# Appendix: Adhesion limit for a released cantilever

## A.1 Geometry and premises

A cantilever of length $L$, width $w$ and thickness $t$ is released when hydrogen fluoride vapour removes the sacrificial oxide between it and the substrate. The oxide leaves a gap $g$ under the beam. All dimensions are those after the etch. Suppose that the beam has been pressed onto the substrate during release, for instance by a drying liquid. We derive the length above which it can keep a flat section stuck to the substrate once that load has gone.

The coordinate $x$ runs along the beam from the anchor at $x=0$ to the tip at $x=L$, and a prime denotes $d/dx$. The coordinate $z$ is measured from the mid-plane of the beam. Both $z$ and the deflection $u(x)$ are positive towards the substrate, so the underside of the beam touches the substrate where $u=g$. The premises are the following.

1. **Material.** The beam is homogeneous, isotropic and linearly elastic, with Young's modulus $E$. It has no residual stress and no stress gradient, so it is straight when unloaded.
2. **Bending.** The thickness and the width are small compared with the length of the bent section, and the slope is small, $|u'|\ll 1$. Cross-sections stay plane and normal to the mid-plane (Euler–Bernoulli bending), and the stress is uniaxial along $x$.
3. **Supports.** The anchor is rigid, so that $u(0)=0$ and $u'(0)=0$. The substrate is rigid and flat, so that $u\le g$ everywhere.
4. **Adhesion.** Surfaces in contact have a free energy lower by $\Gamma>0$ per unit area than separated surfaces. The quantity $\Gamma$ is uniform, and making or breaking contact is reversible. Separated surfaces do not interact, and the contact transmits no tangential force.
5. **Contact region.** A contact of nonzero area is a single interval $s\le x\le L$ that spans the width of the beam. We call such a configuration a stuck state, and $s$ its unstuck length.
6. **Loads.** After drying, no liquid, electrical or gravitational load acts. The temperature is constant, so a stable equilibrium is a local minimum of the free energy $U$. The zero of $U$ is the straight, free beam.

In terms of the surface free energies $\gamma_{\mathrm b}$ of the beam and $\gamma_{\mathrm s}$ of the substrate, and the free energy $\gamma_{\mathrm i}$ of their interface, premise 4 defines

$$
\Gamma=\gamma_{\mathrm b}+\gamma_{\mathrm s}-\gamma_{\mathrm i}. \tag{A1}
$$

Thus $\Gamma$ is the whole work of separation per unit area of contact, with both surfaces counted and in the state in which etching and drying leave them.

## A.2 Elastic energy of the beam

By premise 2, the cross-section at $x$ rotates through the small angle $u'(x)$. The rotation displaces a point at distance $z$ from the mid-plane by $-z\,u'(x)$ along the axis. If the mid-plane itself has the strain $\varepsilon_0(x)$, the axial strain is

$$
\varepsilon(x,z)=\varepsilon_0(x)-z\,u''(x). \tag{A2}
$$

For uniaxial stress, Hooke's law gives $\sigma=E\varepsilon$, and the elastic energy per unit volume is $E\varepsilon^2/2$. We integrate this over the cross-section. The term linear in $z$ is odd and drops out, and the integral of $z^2$ across the thickness is $t^3/12$. The energy per unit length is therefore

$$
\frac{Ew}{2}\int_{-t/2}^{t/2}\left(\varepsilon_0-z\,u''\right)^2dz
=\frac{Ewt}{2}\,\varepsilon_0^2+\frac{Ewt^3}{24}\,(u'')^2. \tag{A3}
$$

The tip is free, and by premise 4 the contact can slide. Nothing fixes the axial position of any cross-section beyond the anchor, so $\varepsilon_0$ can be varied independently of $u$. The first term of (A3) is then least at $\varepsilon_0=0$, which means that the beam carries no axial force. What remains is the bending energy

$$
U_{\mathrm b}=\frac{B}{2}\int_0^L (u'')^2\,dx,\qquad B=\frac{Ewt^3}{12}, \tag{A4}
$$

where $B$ is the bending stiffness.

## A.3 Shape of the unstuck section

We minimise the free energy in two stages: first over the shape at a fixed unstuck length $s$, and then over $s$. At fixed $s$ the contact area is fixed, so the first stage is a minimisation of $U_{\mathrm b}$.

### Conditions at the contact edge

On the stuck section $u=g$, so $u'$ and $u''$ vanish there and this section stores no bending energy. The slope cannot jump at the contact edge $x=s$. For any two points $x_1<x_2$, the Cauchy–Schwarz inequality gives

$$
\left[u'(x_2)-u'(x_1)\right]^2=\left[\int_{x_1}^{x_2}u''\,dx\right]^2
\le (x_2-x_1)\,\frac{2U_{\mathrm b}}{B}.
$$

If $U_{\mathrm b}$ is finite, the right side tends to zero as the points approach each other, so $u'$ is continuous. The unstuck section must therefore meet the substrate tangentially. Together with premise 3 this gives four conditions:

$$
u(0)=0,\qquad u'(0)=0,\qquad u(s)=g,\qquad u'(s)=0. \tag{A5}
$$

### The stationary shape

Let $u$ change by a small function $\eta(x)$. Two integrations by parts put the first-order change of the bending energy in the form

$$
B\int_0^s u''\eta''\,dx
=B\Big[u''\eta'-u'''\eta\Big]_0^s+B\int_0^s u''''\,\eta\,dx. \tag{A6}
$$

To preserve (A5), both $\eta$ and $\eta'$ must vanish at the two ends, and the bracket is then zero. The last integral vanishes for every such $\eta$ if and only if

$$
u''''=0\qquad (0<x<s). \tag{A7}
$$

The solution is a cubic polynomial. The two conditions at the anchor remove its constant and linear terms and leave $u=a_2x^2+a_3x^3$. The two conditions at the contact edge read

$$
a_2s^2+a_3s^3=g,\qquad 2a_2s+3a_3s^2=0.
$$

The second gives $a_3=-2a_2/(3s)$. Inserted in the first, it gives $a_2s^2/3=g$. Hence $a_2=3g/s^2$ and $a_3=-2g/s^3$, and with $\xi=x/s$ the shape is

$$
u=g\left(3\xi^2-2\xi^3\right). \tag{A8}
$$

Its slope and curvature are

$$
u'=\frac{6g}{s}\,\xi(1-\xi),\qquad u''=\frac{6g}{s^2}\,(1-2\xi). \tag{A9}
$$

The curvature is positive over the first half of the section and negative over the second. This change of sign at $x=s/2$ makes the profile S-shaped. The clearance under the beam is

$$
g-u=g\,(1-\xi)^2(1+2\xi),
$$

which is positive for $0\le\xi<1$. The shape thus respects the constraint $u\le g$ and makes no contact before $x=s$.

### Proof of the minimum, and its value

Any other shape that obeys (A5) can be written as the cubic (A8) plus a function $\eta$, not necessarily small, whose value and slope vanish at both ends. Expanding the square in (A4) produces a cross term equal to (A6), which is zero for the cubic. Therefore

$$
U_{\mathrm b}[u+\eta]=U_{\mathrm b}[u]+\frac{B}{2}\int_0^s(\eta'')^2\,dx. \tag{A10}
$$

The added term is positive unless $\eta''=0$, and in that case the end conditions force $\eta=0$. The cubic is consequently the unique shape of least energy at the given $s$.

Its energy follows from (A4) and (A9). Since $\int_0^1(1-2\xi)^2d\xi=1/3$,

$$
U_{\mathrm b}(s)=\frac{B}{2}\,\frac{36g^2}{s^4}\,\frac{s}{3}
=\frac{6Bg^2}{s^3}=\frac{Ewt^3g^2}{2s^3}. \tag{A11}
$$

## A.4 Equilibrium unstuck length

The contact area is $w(L-s)$. By premise 4 it contributes $-\Gamma w(L-s)$ to the free energy, so the least free energy of a stuck state with unstuck length $s$ is

$$
U(s)=\frac{Ewt^3g^2}{2s^3}-\Gamma w\,(L-s),\qquad 0<s<L. \tag{A12}
$$

An increase of $s$ lowers the first term and raises the second. Define the energy release rate $G$ as the bending energy given up per unit area of contact that is opened:

$$
G(s)=-\frac{1}{w}\frac{dU_{\mathrm b}}{ds}=\frac{3Et^3g^2}{2s^4}. \tag{A13}
$$

The first two derivatives of (A12) are then

$$
\frac{dU}{ds}=w\left[\Gamma-G(s)\right],\qquad
\frac{d^2U}{ds^2}=\frac{6Ewt^3g^2}{s^5}>0. \tag{A14}
$$

The function $G(s)$ falls monotonically from infinity to zero as $s$ runs over the positive numbers. The equation $G=\Gamma$ therefore has one positive root,

$$
\boxed{\,s_*=\left(\frac{3Et^3g^2}{2\Gamma}\right)^{1/4}} \tag{A15}
$$

and the positive second derivative makes this root a minimum of $U(s)$. For $s<s_*$ we have $G>\Gamma$, and the free energy falls when the contact edge peels towards the tip. For $s>s_*$ we have $G<\Gamma$, and the free energy falls when the contact spreads towards the anchor. From either side the edge is driven towards $s_*$.

The width is absent from (A15) because both terms of (A12) are proportional to it. The beam length is absent because it enters (A12) as an additive constant. Beams that differ in length but share $E$, $t$, $g$ and $\Gamma$ therefore have the same equilibrium unstuck length, provided that they are long enough to contain it.

If the premise of uniaxial stress is replaced by that of zero strain across the width, with the stress normal to the faces still zero, Hooke's law requires a transverse stress $\nu\sigma$, where $\nu$ is Poisson's ratio. The axial strain becomes $\varepsilon=(\sigma-\nu^2\sigma)/E$, and the transverse stress does no work. Every step from (A3) onwards then holds with $E/(1-\nu^2)$ in place of $E$, and $s_*$ is multiplied by $(1-\nu^2)^{-1/4}$. We keep uniaxial stress in what follows.

## A.5 The same result as a condition at the contact edge

The equilibrium can also be expressed through the curvature at the edge. Move the edge from $s$ to $s+\delta s$, and let the shape change by $\eta(x)$ so that (A5) holds at the new edge. Write $u''(s)$ for the curvature on the unstuck side. To first order, the conditions on height and slope at the new edge give

$$
\eta(s)=-u'(s)\,\delta s=0,\qquad \eta'(s)=-u''(s)\,\delta s. \tag{A16}
$$

The free energy changes in three ways. The longer range of integration in (A4) adds $\tfrac12B\,[u''(s)]^2\delta s$. The change of shape adds (A6), which by (A7) and (A16) reduces to the boundary term $-B\,[u''(s)]^2\delta s$. The loss of contact area adds $\Gamma w\,\delta s$. The sum is

$$
\delta U=\left\{\Gamma w-\frac{B}{2}\,[u''(s)]^2\right\}\delta s. \tag{A17}
$$

At equilibrium, the bending energy per unit length just outside the contact thus equals the adhesion energy per unit length. With $B$ from (A4), this fixes the magnitude of the edge curvature:

$$
|u''(s_*)|=\sqrt{\frac{2\Gamma w}{B}}=\sqrt{\frac{24\,\Gamma}{Et^3}}. \tag{A18}
$$

By (A9) the same magnitude is $6g/s_*^2$. Equating the squares gives $36g^2/s_*^4=24\Gamma/(Et^3)$, or $s_*^4=3Et^3g^2/(2\Gamma)$, in agreement with (A15).

## A.6 Which beams can stay stuck

The root (A15) describes a stuck state if it lies on the beam, that is, if $s_*<L$. To settle the other case, and to compare the stuck beam with the free one, we need the states that have no contact area.

### States without contact area

When the contact edge reaches the tip, the contact shrinks to a line and the slope there is no longer constrained. Write the tip slope as $mg/L$ and now let $\xi=x/L$. The cubic that is clamped at the anchor and touches the substrate at the tip with this slope is

$$
u=g\left[3\xi^2-2\xi^3-m\,\xi^2(1-\xi)\right]. \tag{A19}
$$

For $m\ge0$ it lies no closer to the substrate than the S shape does, so it obeys $u\le g$. Its curvature is $(g/L^2)\,[6-2m+(6m-12)\xi]$, and (A4) gives

$$
U_{\mathrm b}=\frac{2Bg^2}{L^3}\left(3-3m+m^2\right)
=\frac{2Bg^2}{L^3}\left[\frac34+\left(m-\frac32\right)^2\right]. \tag{A20}
$$

The energy falls steadily from $6Bg^2/L^3$ for the S shape, $m=0$, to $3Bg^2/(2L^3)$ for the arc with $m=3/2$. The derivative of the latter with respect to the tip deflection is $3Bg/L^3$, which is the force needed to hold the tip down. Premise 4 supplies no such force, because a line of contact has no area and hence no adhesion energy.

More generally, take any bent state without contact area and multiply its deflection by a factor $\beta$ that falls from 1 to 0. The constraints remain satisfied, and the free energy falls as $\beta^2$ to zero. Under the stated premises, the straight beam is therefore the one equilibrium without contact area.

### Beams with $L\le s_*$

For these beams $G(s)>\Gamma$ throughout $0<s<L$, so by (A14) the free energy decreases all the way to $s=L$. From there it decreases further along (A19), and then as the tip lifts. A path of falling free energy thus leads from every stuck state to the straight beam, and no flat stuck section is stable.

### Beams with $L>s_*$

For these beams the minimum lies on the beam, and a flat section of length $L-s_*$ is in stable equilibrium. Equation (A15) can be written as $Et^3g^2/2=\Gamma s_*^4/3$. With $r=s/s_*$ and $\lambda=L/s_*$, the free energy (A12) becomes

$$
\frac{U}{\Gamma ws_*}=\frac{1}{3r^3}+r-\lambda. \tag{A21}
$$

At $r=1$ the bending energy is $\Gamma ws_*/3$, and the total is

$$
U_*=\Gamma w\left(\frac43\,s_*-L\right). \tag{A22}
$$

The free beam has $U=0$, so the sign of $U_*$ defines a second length,

$$
L_0=\frac43\,s_*. \tag{A23}
$$

For $s_*<L<L_0$ the stuck state is a local minimum that lies above the free state: it is metastable. For $L>L_0$ it lies below the free state and is the state of lowest free energy.

To peel off, the beam must pass through every unstuck length between $s_*$ and $L$. By (A10), its free energy at each of them is at least $U(s)$, and the cubic shapes attain this bound. The function $U(s)$ rises over that interval, and beyond it the path through (A19) runs downhill. The least barrier to peeling is therefore

$$
\Delta U=U(L)-U_*
=\Gamma ws_*\left(\frac{1}{3\lambda^3}+\lambda-\frac43\right)
=\Gamma ws_*\,\frac{(\lambda-1)^2\,(3\lambda^2+2\lambda+1)}{3\lambda^3}. \tag{A24}
$$

The factored form shows that the barrier is positive for $\lambda>1$ and vanishes quadratically as $L$ approaches $s_*$ from above.

### The adhesion limit

The length $s_*$ is thus both the unstuck length of a stuck beam and the greatest length of a beam that cannot retain a flat stuck section. A longer beam can retain one if it has been brought into contact. It need not be stuck, since the straight beam, which does not interact with the substrate, remains a local minimum at every length.

Solving $L\le s_*$ for the adhesion energy or for the thickness gives two equivalent forms of the condition that no flat section is retained:

$$
\Gamma\le\Gamma_{\mathrm c}=\frac{3Et^3g^2}{2L^4},
\qquad
t\ge t_{\mathrm c}=\left(\frac{2\Gamma L^4}{3Eg^2}\right)^{1/3}. \tag{A25}
$$

The limit scales as $s_*\propto E^{1/4}t^{3/4}g^{1/2}\Gamma^{-1/4}$. To double it, one can, for example, make the gap four times as large or the adhesion energy sixteen times as small.

## A.7 The premises in terms of the solution

Premise 2 requires $t/s_*\ll1$, $w/s_*\ll1$ and a small slope. By (A9) the slope is greatest at the middle of the unstuck section, where

$$
u'_{\max}=\frac{3g}{2s_*}. \tag{A26}
$$

Premise 1 requires the strain to stay within the linear range of the material. The curvature is greatest in magnitude at the anchor and at the contact edge, and by (A2) the strain there is greatest at the faces $z=\pm t/2$. With (A9) and (A18),

$$
\varepsilon_{\max}=\frac{3tg}{s_*^2},\qquad
\sigma_{\max}=E\varepsilon_{\max}=\sqrt{\frac{6E\Gamma}{t}}. \tag{A27}
$$

The peak bending stress of the stuck beam is independent of the gap and of the beam length, because adhesion fixes the edge curvature through (A18).

## A.8 Numerical illustration

Consider a model silicon nitride cantilever of thickness $t$ = 500 nm and width $w$ = 2 µm, released over a gap $g$ = 1 µm. We assume a Young's modulus $E$ = 250 GPa and an adhesion energy after drying of $\Gamma$ = 10 mJ/m². The results below rest on these two assumed parameters and are those of the model.

Equation (A15) gives the adhesion limit

$s_*$ = 46.5 µm,

and (A23) gives $L_0$ = 62.0 µm. The ratios that premise 2 requires to be small are $t/s_*$ = 0.0107, $w/s_*$ = 0.0430 and $u'_{\max}$ = 0.0322, each below one tenth. The peak strain is 6.93 × 10⁻⁴ and the peak stress is 173 MPa; premise 1 takes these to lie in the linear range. The energy scale $\Gamma ws_*$ is 0.931 pJ, and one third of it, 0.310 pJ, is stored as bending energy in any beam stuck at equilibrium.

Equations (A22), (A24) and (A25) give the following values for three beams of this cross-section.

| $L$ (µm) | Stuck state | Flat length $L-s_*$ (µm) | $U_*$ (pJ) | $\Delta U$ (pJ) | $\Gamma_{\mathrm c}$ (mJ/m²) |
|---|---|---|---|---|---|
| 40 | none | – | – | – | 18.3 |
| 55 | metastable | 8.47 | 0.141 | 0.0470 | 5.12 |
| 100 | lowest free energy | 53.5 | −0.759 | 0.790 | 0.469 |

The shortest beam has $\Gamma_{\mathrm c}$ above the assumed adhesion energy, and it peels off when the liquid has gone. The middle beam would lower its free energy by becoming straight, but the barrier $\Delta U$ holds it in the stuck state. The longest beam has a lower free energy stuck than free. For it to shed its flat section at the same gap and modulus, the adhesion energy would have to fall to 0.469 mJ/m², or the thickness would have to rise from 500 nm to 1.39 µm.

The adhesion energy $\Gamma$ is varied in the figure at fixed $E$ = 250 GPa, $t$ = 500 nm and $g$ = 1 µm, and the lengths $s_*$ and $L_0$, both proportional to $\Gamma^{-1/4}$, appear as parallel lines on the logarithmic axes. A beam below the line $s_*$ retains no flat section, a stuck beam between the lines is metastable, and above $L_0$ the stuck state has the lowest free energy. The three beams of the table, marked at $\Gamma$ = 10 mJ/m², lie one in each region.

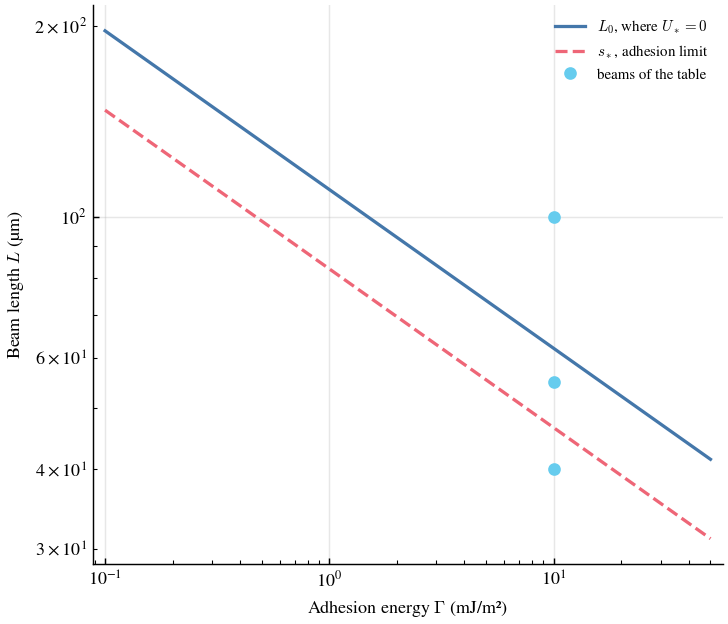

